# Switching threshold of a GaN direct-coupled inverter

## Problem

An inverter on a GaN chip has two n-channel transistors in series between the supply $V_{DD}$ and ground.

- The **driver** is an enhancement transistor with a p-GaN gate. Its source is grounded, its gate is the input and its drain is the output.
- The **load** is a depletion transistor with a Schottky gate. Its drain is at $V_{DD}$, and its gate and source are both tied to the output.

The circuit is a model system with these data:

| Quantity | Symbol | Value | Status |
|---|---|---|---|
| Supply voltage | $V_{DD}$ | 5 V | given |
| Reduced supply, part (c) | $V_{DD}'$ | 3 V | given |
| Driver gate width | $W_E$ | 100 µm | given |
| Load gate width | $W_D$ | 10 µm | given |
| Driver threshold | $V_E$ | 1.2 V | assumed |
| Load threshold | $V_D$ | −2 V | assumed |
| Driver transconductance parameter per width | $k_E$ | 60 mA/(V² mm) | assumed |
| Load transconductance parameter per width | $k_D$ | 90 mA/(V² mm) | assumed |

The switching threshold $V_M$ is the input voltage at which the static output voltage equals the input voltage. Find

- (a) $V_M$ at the full supply,
- (b) the supply current and power at that point,
- (c) the lowest supply for which the formula of part (a) holds, and $V_M$ at the reduced supply,
- (d) the driver width that puts $V_M$ at half the full supply.

**Premises.** Both transistors follow the gradual-channel model with constant mobility. Their thresholds are constant and referred to their own sources. Gate currents, subthreshold currents, series resistances and the output load current are zero, and the current in saturation does not depend on the drain voltage.

## Solution

### The transistor law

Let $V$ be the channel potential relative to the source, $C$ the gate capacitance per area, $\mu$ the mobility, and $W$ and $L$ the gate width and length. For a threshold $V_T$ the mobile charge per area has the magnitude $C(V_{GS}-V_T-V)$. The drift current is the same at every position $x$ along the channel:

$$I = W\mu C\,(V_{GS}-V_T-V)\,\frac{dV}{dx}.$$

Integration from source to drain gives

$$I = K\left[(V_{GS}-V_T)V_{DS}-\tfrac12 V_{DS}^2\right],\qquad K=\frac{\mu C W}{L}=kW .$$

This holds for $0\le V_{DS}\le V_{GS}-V_T$. At the upper end the charge at the drain vanishes. From there on the transistor is saturated, and its current keeps the value

$$I=\tfrac12 K\,(V_{GS}-V_T)^2 .$$

The transconductance parameters of the two transistors are

- driver: $K_E=k_EW_E$ = 6 mA/V²,
- load: $K_D=k_DW_D$ = 0.900 mA/V².

Their ratio is $b=K_E/K_D$ = 6.67.

### (a) Threshold at the full supply

At the switching threshold the driver has $V_{GS}=V_{DS}=V_M$. Because $V_E>0$, we have $V_{DS}>V_{GS}-V_E$, so a conducting driver is saturated at this point.

The load has $V_{GS}=0$, so its overdrive is $0-V_D=|V_D|$. It is saturated if

$$V_{DD}-V_M\ge |V_D| .$$

Take this as true for now and check it afterwards. The same current flows through both transistors:

$$\tfrac12K_E(V_M-V_E)^2=\tfrac12K_D|V_D|^2 .$$

A conducting driver requires $V_M>V_E$, which selects the positive square root:

$$\boxed{V_M=V_E+\frac{|V_D|}{\sqrt b}}$$

With the data,

$V_M$ = 1.2 V + (2 V)/√6.67 = **1.97 V**.

**Check.** The voltage across the load is $V_{DD}-V_M$ = 3.03 V. This exceeds $|V_D|$ = 2 V, so the load is saturated as assumed.

The supply voltage has dropped out of the result, and so has the output voltage. At $V_{in}=V_M$ the currents therefore balance for every output voltage that keeps both transistors saturated:

$$V_M-V_E\le V_{out}\le V_{DD}-|V_D| .$$

The transfer curve of the model is vertical there, from 0.775 V to 3 V. The point $V_{out}=V_{in}=V_M$ lies on this segment.

### (b) Current and power

The saturated load sets the current:

$$I_M=\tfrac12K_D|V_D|^2 .$$

This gives $I_M$ = ½ × 0.900 mA/V² × (2 V)² = **1.80 mA**.

The power drawn from the supply is $P=V_{DD}I_M$ = 5 V × 1.80 mA = **9 mW**.

### (c) Lowest supply, and operation below it

Inserting $V_M$ into the saturation condition of the load gives

$$V_{DD}\ge V_{min}=V_E+|V_D|\left(1+\frac{1}{\sqrt b}\right).$$

With the data, $V_{min}$ = **3.97 V**. From this value upwards, $V_M$ is independent of the supply.

The reduced supply of 3 V lies below $V_{min}$, so the load is no longer saturated at the switching threshold. With $u=V_{DD}'-V_M$ as the voltage across the load, the current balance becomes

$$\tfrac12K_E(V_M-V_E)^2=K_D\left(|V_D|u-\tfrac12u^2\right).$$

Define $y=V_M-V_E$ and $q=|V_D|-(V_{DD}'-V_E)$. Then $|V_D|-u=q+y$. Multiplying the balance by $2/K_D$ and completing the square gives

$$b\,y^2=|V_D|^2-(q+y)^2,$$

or, in standard form,

$$(b+1)y^2+2qy+q^2-|V_D|^2=0 .$$

Here $q$ = 0.200 V, which is smaller in magnitude than $|V_D|$. The product of the two roots is therefore negative, and one root is positive:

$$y=\frac{-q+\sqrt{(b+1)|V_D|^2-b\,q^2}}{b+1}.$$

It gives $y$ = 0.693 V, and hence

$V_M'$ = 1.2 V + 0.693 V = **1.89 V**.

**Check.** The load voltage is $u$ = 1.11 V. It is positive and below $|V_D|$, as the unsaturated law requires. Lowering the supply from 5 V to 3 V thus lowers the switching threshold by 81.5 mV.

The switching threshold climbs with the supply, flattens as it nears $V_{min}$ = 3.97 V, and stays at 1.97 V from there on. The curve shows the threshold against the supply voltage, with the gate widths held at $W_E$ = 100 µm and $W_D$ = 10 µm and all other transistor data as in the table. Below $V_{min}$ it falls under the horizontal line, which continues the formula of part (a) outside its range.

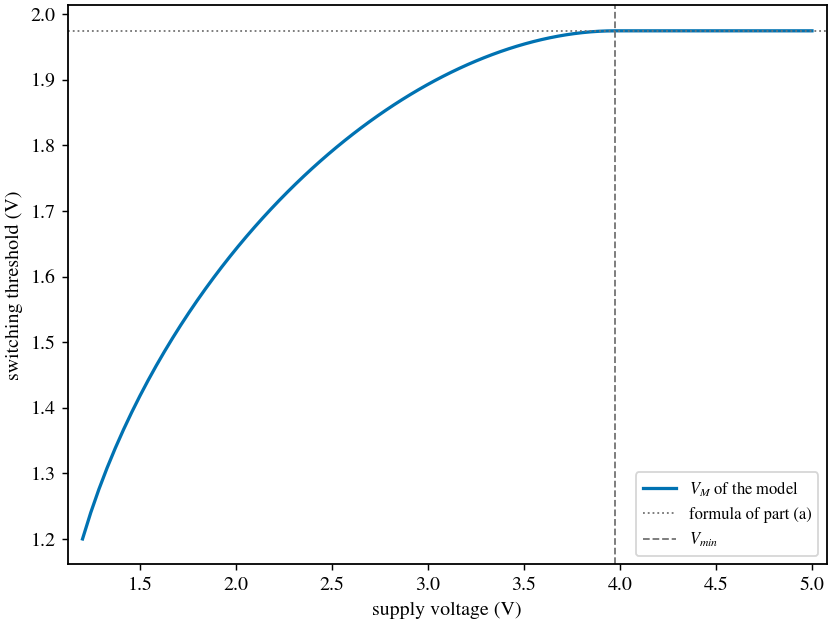

### (d) Driver width for a threshold at half supply

Set $V_M=V_{DD}/2$ = 2.50 V. The load voltage is then also 2.50 V, which exceeds $|V_D|$, so the formula of part (a) applies. Solving it for the ratio gives

$$b_{1/2}=\left(\frac{|V_D|}{V_{DD}/2-V_E}\right)^2 .$$

With the data, $b_{1/2}$ = [(2 V)/(1.30 V)]² = 2.37. Since $b=k_EW_E/(k_DW_D)$, the driver width is

$$W_{E,1/2}=b_{1/2}\,\frac{k_D}{k_E}\,W_D .$$

This gives $W_{E,1/2}$ = 2.37 × (90/60) × 10 µm = **35.5 µm**.

The narrower driver raises the threshold from 1.97 V to 2.50 V. The current at the switching threshold stays at 1.80 mA, because the unchanged, saturated load sets it. The lowest supply for this design is $V_{DD}/2+|V_D|$ = 4.50 V, with $V_{DD}/2$ held at its design value of 2.50 V.